## Appendix: Limits and scaling of trap-induced number noise

### Premises and conventions

The model is an n-channel amorphous silicon transistor on silicon nitride. Spectra are one-sided in the frequency $f$, $q$ is the elementary charge, and $V=V_G-V_T$. The drain bias tends to zero, so the channel is uniform. Mobility $\mu$ is constant and unaffected by trapping.

Independent single-electron traps have uniform density $N_t$ per volume and energy. They occupy depths $0<x<d$ in an insulator of thickness $t\ge d$, permittivity $\varepsilon$ and capacitance per area $C_i=\varepsilon/t$. Their relaxation time is $\tau=\tau_0e^{x/a}$, independent of energy.

### Dimensional analysis

A trap of mean occupancy $p$ has number variance $p(1-p)$ and spectrum $4\tau p(1-p)/[1+(2\pi f\tau)^2]$. For Fermi occupancy, $\int p(1-p)\,dE=kT$. The number $WLaN_tkT$ is dimensionless, and one trapped electron at the interface shifts the flat-band voltage by $q/(WLC_i)$. Hence

$$S_V=\frac{q^2kTN_ta}{WLC_i^2f}\,\Phi,\qquad \frac{S_I}{I^2}=\left(\frac{g_m}{I}\right)^2S_V ,$$

where $\Phi$ depends on dimensionless ratios alone. At fixed $\tau_0$ and $C_i$, $S_V$ is proportional to $N_t$, $T$ and $1/(WL)$.

### Frequency and trap depth

Let $f_0=1/(2\pi\tau_0)$ and $f_1=f_0e^{-d/a}$. For $d/t\to0$, substituting $dx=a\,d\tau/\tau$ gives

$$\Phi=\frac2\pi\left[\arctan\frac f{f_1}-\arctan\frac f{f_0}\right].$$

For $f_1\ll f_0$ the regimes are:

- $f\ll f_1$: $\Phi\simeq\frac{2f}{\pi f_1}\left(1-\frac{f^2}{3f_1^2}\right)$, a white spectrum.
- $f_1\ll f\ll f_0$: $\Phi\simeq1-\frac2\pi\left(\frac{f_1}{f}+\frac f{f_0}\right)$, a $1/f$ spectrum.
- $f\gg f_0$: $\Phi\simeq\frac{2f_0}{\pi f}\left(1-\frac{f_0^2}{3f^2}\right)$, a $1/f^2$ spectrum.

The leading asymptotes meet at $\pi f_1/2$ and $2f_0/\pi$.

A shallow trap zone, $d\ll a$, has nearly one relaxation time. With $b=f/f_0$,

$$\Phi\simeq\frac{2}{\pi}\frac da\frac{b}{1+b^2}\left[1+\frac d{2a}\frac{1-b^2}{1+b^2}\right].$$

The attenuation length then cancels from the leading term of $S_V$. The crossover scale is $d=a$, where the slowest and fastest times differ by a factor $e$.

### Insulator thickness

A charge at depth $x$ shifts the flat-band voltage by the fraction $1-x/t$ of its interface value. On the $1/f$ plateau, put $x=x_f+au$ with $x_f=a\ln(f_0/f)$. The trap contributions acquire the normalized weight $1/(\pi\cosh u)$, with mean zero and variance $\pi^2/4$ when the limits tend to infinity. Thus

$$\Phi=\left(1-\frac{x_f}{t}\right)^2+\frac{\pi^2a^2}{4t^2}.$$

At fixed $\varepsilon$, $S_V\propto(t-x_f)^2+\pi^2a^2/4$. For $t\gg x_f$ this is $t^2(1-2x_f/t)$ to first order. For $a\ll\delta\ll x_f$, with $\delta=t-x_f$, it is $\delta^2[1+\pi^2a^2/(4\delta^2)]$. The leading forms are separated by the scale $\delta=x_f$, or $t=2x_f$.

### Gate bias, contacts and length

Take the channel conductance as $G=(\mu C_iW/L)V_s\ln(1+e^{V/V_s})$, in series with a noiseless, bias-independent contact resistance $r_c/W$. Differentiating $\ln I$ gives

$$\frac{g_m}{I}=\frac{G'}{G}\,\frac1{1+r_cG/W}.$$

Without contacts, the regimes are:

- $V\ll-V_s$: $(g_m/I)^2\simeq V_s^{-2}(1-e^{V/V_s})$.
- $V\gg V_s$: $(g_m/I)^2\simeq V^{-2}\left[1-2e^{-V/V_s}(1+V_s/V)\right]$.

The leading forms meet at $V=V_s$. Above it, contacts multiply $V^{-2}$ by $(1+V/V_c)^{-2}$, where $V_c=L/(\mu C_ir_c)$. For $V\ll V_c$ this factor is $1-2V/V_c$; for $V\gg V_c$ it is $(V_c/V)^2(1-2V_c/V)$. The noise therefore passes from $V^{-2}$ to $V^{-4}$ at $V=V_c$, with local exponent $-2-2V/(V+V_c)$.

At fixed $V\gg V_s$, $S_I/I^2\propto L/(L+L_c)^2$, with $L_c=\mu C_ir_cV$. Long channels give $L^{-1}(1-2L_c/L)$, short ones $L\,L_c^{-2}(1-2L/L_c)$. The maximum lies at $L=L_c$.

### Numbers for the model transistor

The given conditions are $T=$ 300 K, $W=$ 100 µm, $L=$ 10 µm, $t=$ 300 nm, $f=$ 10 Hz and $V=$ 10 V. All remaining parameters are assumed: $\varepsilon/\varepsilon_0=$ 7, $N_t=$ 10¹⁸ cm⁻³ eV⁻¹, $a=$ 0.1 nm, $d=$ 3 nm, $\tau_0=$ 10⁻¹⁰ s, $V_s=$ 0.2 V, $\mu=$ 0.5 cm² V⁻¹ s⁻¹ and $r_c=$ 5000 Ω cm.

| Crossover | Value |
|---|---|
| White to $1/f$, $\pi f_1/2$ | 2.34 × 10⁻⁴ Hz |
| $1/f$ to $1/f^2$, $2f_0/\pi$ | 1.01 × 10⁹ Hz |
| Trap-zone depth, $a$ | 0.1 nm |
| Insulator thickness, $2x_f$ | 3.78 nm |
| Subthreshold to $V^{-2}$, $V_s$ | 0.2 V |
| $V^{-2}$ to $V^{-4}$, $V_c$ | 19.4 V |
| Channel length, $L_c$ | 5.16 µm |

The chosen frequency lies on the $1/f$ plateau, where $\Phi=$ 0.9874 and $S_V=$ 1.54 × 10⁻¹⁰ V² Hz⁻¹. With $g_m/I=$ 0.0659 V⁻¹,

$$\frac{S_I}{I^2}=\left(\frac{g_m}{I}\right)^2S_V$$

is 6.68 × 10⁻¹³ Hz⁻¹. Contacts reduce it by the factor 0.435, and the local gate-bias exponent is −2.68. These values belong to the assumed model.

Gate bias $V$ is varied in the plot of $S_I/I^2$, with $f=$ 10 Hz, $L=$ 10 µm, $r_c=$ 5000 Ω cm and all other parameters held at the values above. The full result leaves the $V^{-2}$ limit gradually and steepens towards the $V^{-4}$ limit. The two limits cross at $V_c=$ 19.4 V, where the full result is 1/4 of their common value.

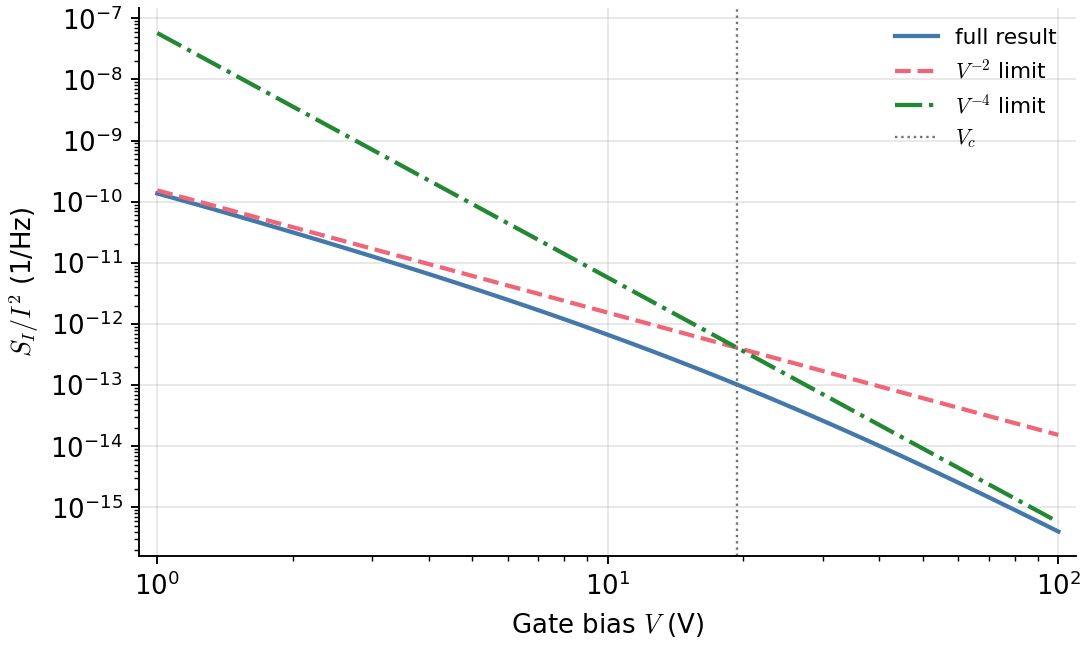

